# Drift velocity of Marcus hopping along a molecular stack

Dear colleague,

A hole that hops between neighbouring molecules of a uniform stack, with Marcus rates, drifts at the velocity

$$
v(F)=2a k_0\,\exp\!\left[-\frac{(eFa)^2}{4\lambda k_BT}\right]\sinh\!\left(\frac{eFa}{2k_BT}\right).
$$

Here $a$ is the spacing of the molecules, $F$ the field along the stack, $\lambda$ the reorganisation energy, and $k_0$ the zero-field hop rate **to one chosen neighbour**. The total rate of leaving a molecule at zero field is therefore $2k_0$. The derivation below starts from the energy of the hole and the molecules, and ends with numbers for a model of holes in a rubrene crystal treated in the hopping limit.

## Premises and conventions

The elementary charge is $e>0$, the hole carries $+e$, and positive $F$ points towards increasing site number $n$. Molecule $n$ sits at $x_n=na$.

1. **One hole, one chain.** The chain is uniform and long enough that its ends play no part. The hole sits on one molecule at a time and hops to nearest neighbours.
2. **Linear coupling to a harmonic coordinate.** Each molecule $m$ has one distortion coordinate $q_m$ with stiffness $\kappa$. The hole pulls on the coordinate of the molecule it occupies with a constant force $g$. With the hole on molecule $n$ the energy is
$$
E_n=\sum_m \frac{\kappa q_m^2}{2}-g q_n-eFan .
$$
3. **Classical coordinates and weak electronic coupling.** The $q_m$ obey classical statistics at temperature $T$. The electronic matrix element $J$ between neighbours is treated to lowest order, by Fermi's golden rule, at frozen coordinates.
4. **Equilibration between hops.** The coordinates reach thermal equilibrium around the hole's new position before the next hop, so that successive hops are independent.
5. **Field enters through the site energies.** The quantities $J$, $g$, $\kappa$ and $a$ do not depend on $F$.

## Step 1: the energy gap and its distribution

Consider a hop from $n$ to $n+1$. At frozen coordinates, the energy after the hop minus the energy before it is

$$
X_+=E_{n+1}-E_n=g(q_n-q_{n+1})-eFa .
$$

The elastic terms cancel because the coordinates do not move during the electronic transition. For a hop to $n-1$ the hole moves against the field, and

$$
X_-=E_{n-1}-E_n=g(q_n-q_{n-1})+eFa .
$$

Before the hop the hole is on $n$. Completing the square for the occupied molecule gives

$$
\frac{\kappa q_n^2}{2}-gq_n=\frac{\kappa}{2}\left(q_n-\frac{g}{\kappa}\right)^2-\frac{g^2}{2\kappa}.
$$

The Boltzmann distribution of $q_n$ is thus a Gaussian with mean $g/\kappa$ and variance $k_BT/\kappa$. An empty neighbour has mean zero and the same variance, and the two coordinates are independent. Define

$$
\lambda=\frac{g^2}{\kappa}.
$$

This is twice the relaxation energy $g^2/(2\kappa)$ of a single molecule, since one molecule must relax to its empty shape and the other to its occupied shape.

A linear combination of independent Gaussian variables is Gaussian. Its mean and variance follow by addition:

$$
\langle X_\pm\rangle=\lambda\mp eFa,\qquad
\mathrm{var}(X_\pm)=g^2\left(\frac{k_BT}{\kappa}+\frac{k_BT}{\kappa}\right)=2\lambda k_BT .
$$

The field shifts the mean gap and leaves the width unchanged.

## Step 2: the hop rates

At frozen coordinates the golden rule gives the rate $(2\pi J^2/\hbar)\,\delta(X)$: the transition takes place where the two electronic energies coincide. Averaging over the thermal distribution replaces the delta function by the probability density of $X$ at zero. For a Gaussian of mean $\lambda\mp eFa$ and variance $2\lambda k_BT$ this density gives

$$
k_\pm=\frac{2\pi J^2}{\hbar}\,\frac{1}{\sqrt{4\pi\lambda k_BT}}\,
\exp\!\left[-\frac{(\lambda\mp eFa)^2}{4\lambda k_BT}\right].
$$

These are the Marcus rates along the field ($+$) and against it ($-$). Setting $F=0$ makes them equal:

$$
k_0=\frac{2\pi J^2}{\hbar}\,\frac{1}{\sqrt{4\pi\lambda k_BT}}\,
\exp\!\left(-\frac{\lambda}{4k_BT}\right).
$$

Now expand the square in the exponent:

$$
\frac{(\lambda\mp eFa)^2}{4\lambda k_BT}
=\frac{\lambda}{4k_BT}\mp\frac{eFa}{2k_BT}+\frac{(eFa)^2}{4\lambda k_BT}.
$$

The first term belongs to $k_0$. The second changes sign with the direction of the hop, and the third does not. Hence

$$
k_\pm=k_0\,\exp\!\left[-\frac{(eFa)^2}{4\lambda k_BT}\right]
\exp\!\left(\pm\frac{eFa}{2k_BT}\right).
$$

The ratio of the two rates is

$$
\frac{k_+}{k_-}=\exp\!\left(\frac{eFa}{k_BT}\right),
$$

which is detailed balance for two sites whose energies differ by $eFa$. The quadratic factor cancels in this ratio: it slows both directions equally and leaves the bias between them untouched.

## Step 3: from rates to drift velocity

Let $P_n(t)$ be the probability that the hole is on molecule $n$. By premise 4 the hops have no memory, so gain and loss give the master equation

$$
\frac{dP_n}{dt}=k_+P_{n-1}+k_-P_{n+1}-(k_++k_-)P_n .
$$

Start the hole on one molecule. Because the rates are finite and the same on every site, the moments of $n$ stay finite and the sums below converge. Multiply by $n$ and sum over all sites. In the first gain term rename $n-1$ as $n$, and in the second rename $n+1$ as $n$:

$$
\frac{d\langle n\rangle}{dt}
=k_+\langle n+1\rangle+k_-\langle n-1\rangle-(k_++k_-)\langle n\rangle
=k_+-k_- .
$$

The terms in $\langle n\rangle$ cancel, so the mean position advances at a constant rate from the start, whatever the shape of the distribution. The drift velocity is

$$
v=a\frac{d\langle n\rangle}{dt}=a(k_+-k_-).
$$

Insert the rates of Step 2 and use $e^{y}-e^{-y}=2\sinh y$ with $y=eFa/(2k_BT)$:

$$
\boxed{\,v(F)=2a k_0\,\exp\!\left[-\frac{(eFa)^2}{4\lambda k_BT}\right]\sinh\!\left(\frac{eFa}{2k_BT}\right)}
$$

Reversing $F$ reverses $v$ and keeps its magnitude, as the symmetry of the uniform chain requires.

## Step 4: the low-field mobility, obtained twice

Define the low-field mobility as $\mu=\lim_{F\to0}v/F$. In this limit the exponential tends to one and $\sinh y$ tends to $y$, so

$$
\mu=\frac{2ak_0}{F}\cdot\frac{eFa}{2k_BT}=\frac{e a^2k_0}{k_BT}.
$$

The spreading of the hole at zero field gives the same result independently. Multiply the master equation by $n^2$ and sum, with the same renaming of sites:

$$
\frac{d\langle n^2\rangle}{dt}
=k_+\langle 2n+1\rangle+k_-\langle -2n+1\rangle
=k_++k_-+2(k_+-k_-)\langle n\rangle .
$$

Subtracting $d\langle n\rangle^2/dt=2\langle n\rangle(k_+-k_-)$ leaves

$$
\frac{d}{dt}\left(\langle n^2\rangle-\langle n\rangle^2\right)=k_++k_- .
$$

At zero field the right-hand side is $2k_0$. With the diffusion coefficient $D$ defined by $\mathrm{var}(x)=2Dt$, this means $D=a^2k_0$. The Einstein relation $\mu=eD/(k_BT)$, valid for a single hole near equilibrium, then returns $\mu=ea^2k_0/(k_BT)$. Had $k_0$ denoted the total exit rate, both $D$ and $\mu$ would carry an additional factor $1/2$.

## Step 5: how the curve bends

Two dimensionless quantities shorten the formulas:

$$
u=\frac{eFa}{k_BT},\qquad \Lambda=\frac{\lambda}{k_BT}.
$$

In these terms $\mu F=ak_0u$, and the ratio of the drift velocity to its linear extrapolation is

$$
\frac{v}{\mu F}=e^{-u^2/(4\Lambda)}\,\frac{\sinh(u/2)}{u/2}.
$$

**First departure from linearity.** The expansions $e^{-u^2/(4\Lambda)}=1-u^2/(4\Lambda)+\dots$ and $\sinh(u/2)/(u/2)=1+u^2/24+\dots$ give

$$
\frac{v}{\mu F}=1+u^2\left(\frac{1}{24}-\frac{1}{4\Lambda}\right)+O(u^4).
$$

The bracket is positive for $\lambda>6k_BT$ and negative for $\lambda<6k_BT$. In the first case $v$ initially rises above the straight line $\mu F$, and in the second it falls below it.

**A bound for every field.** Compare two series in $y=u/2$:

$$
\frac{\sinh y}{y}=\sum_{m=0}^{\infty}\frac{y^{2m}}{(2m+1)!},\qquad
e^{y^2/6}=\sum_{m=0}^{\infty}\frac{y^{2m}}{6^m\,m!}.
$$

Their denominators agree for $m=0$. Going from $m$ to $m+1$ multiplies the first denominator by $(2m+2)(2m+3)$ and the second by $6(m+1)$. The first factor divided by the second is $(2m+3)/3$, which equals one for $m=0$ and exceeds one afterwards. Every term of the first series is therefore at most equal to its counterpart, and for $y\neq0$ the sum is strictly smaller. With $y^2/6=u^2/24$ this yields, for $u>0$,

$$
\frac{v}{\mu F}<\exp\!\left[u^2\left(\frac{1}{24}-\frac{1}{4\Lambda}\right)\right].
$$

If $\lambda\le6k_BT$, the exponent is not positive, and $v$ lies below $\mu F$ at every positive field.

**The maximum.** Differentiate the boxed result with respect to $u$ at fixed $T$, $\lambda$, $J$ and $a$:

$$
\frac{dv}{du}=ak_0\,e^{-u^2/(4\Lambda)}\cosh\!\left(\frac u2\right)
\left[1-\frac{u}{\Lambda}\tanh\!\left(\frac u2\right)\right].
$$

The factors before the bracket are positive. For $u>0$ the product $u\tanh(u/2)$ grows steadily from zero without bound, so the bracket changes sign once, from positive to negative. The velocity has a single maximum, at the field $F_{\rm p}$ that satisfies

$$
eF_{\rm p}a\,\tanh\!\left(\frac{eF_{\rm p}a}{2k_BT}\right)=\lambda .
$$

Since the hyperbolic tangent is below one, $eF_{\rm p}a>\lambda$. The rates explain this position. The forward rate $k_+$ peaks at $eFa=\lambda$, where the mean forward gap vanishes. The backward rate $k_-$ is still decreasing there, so the difference $k_+-k_-$ continues to rise beyond that field. Past $F_{\rm p}$ a stronger field gives a slower drift.

## Numbers for the model stack

Take a stack of molecules as a model of hole transport in a rubrene crystal in the hopping limit. The temperature is 400 K and the field along the stack is 0.1 V/nm. The model has three assumed parameters: a spacing $a$ of 0.7 nm, a reorganisation energy $\lambda$ of 150 meV and a coupling $J$ of 5 meV. All results below belong to this model and are not measured properties of rubrene.

**Energies.** The thermal energy $k_BT$ is 34.5 meV, and the field lowers the site energy by $eFa$ = 70 meV per hop.

**Rates.** The formulas of Step 2 give:

| Rate | Value (1/s) |
|---|---|
| $k_0$, zero field, to one neighbour | 3.15 × 10¹¹ |
| $k_+$, along the field | 6.87 × 10¹¹ |
| $k_-$, against the field | 9.02 × 10¹⁰ |

The mean residence time $1/(k_++k_-)$ in the field is 1.29 × 10⁻¹² s. Premise 4 thus requires the molecules of the model to equilibrate in a time short compared with this.

**Mobility and velocity.** The low-field mobility is

$\mu=ea^2k_0/(k_BT)$ = 0.0448 cm²/(V s).

The boxed formula gives the drift velocity

$v$ = 418 m/s,

while the linear extrapolation $\mu F$ would give 448 m/s. The ratio $v/(\mu F)$ is 0.932. It lies below one, as the bound of Step 5 demands, because $\lambda$ is smaller than $6k_BT$ = 207 meV.

**Maximum.** Solving the condition for the maximum gives $F_{\rm p}$ = 0.219 V/nm, where the velocity reaches 647 m/s. The chosen field is below $F_{\rm p}$, so a moderate increase of the field still speeds up the hole. Above $F_{\rm p}$ the same model predicts a falling velocity.

Step 5 is illustrated here by the drift velocity $v$ and its linear extrapolation $\mu F$ as functions of the field, with $T$ = 400 K, $a$ = 0.7 nm, $\lambda$ = 150 meV and $J$ = 5 meV held fixed. The velocity follows the straight line at low field, bends below it, and falls after its maximum at $F_{\rm p}$.

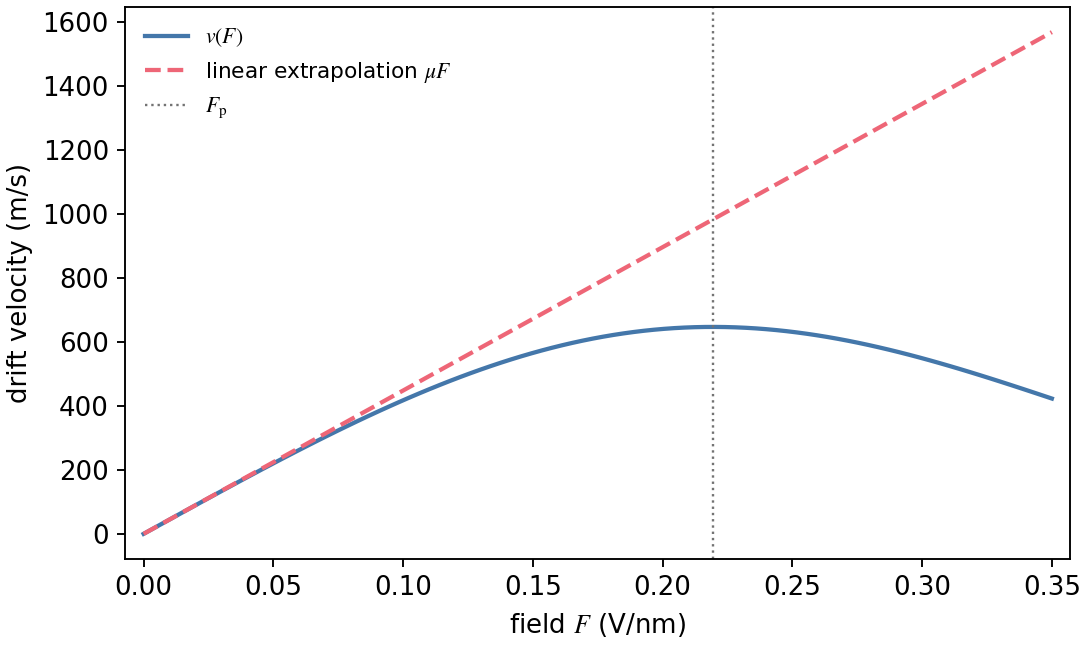

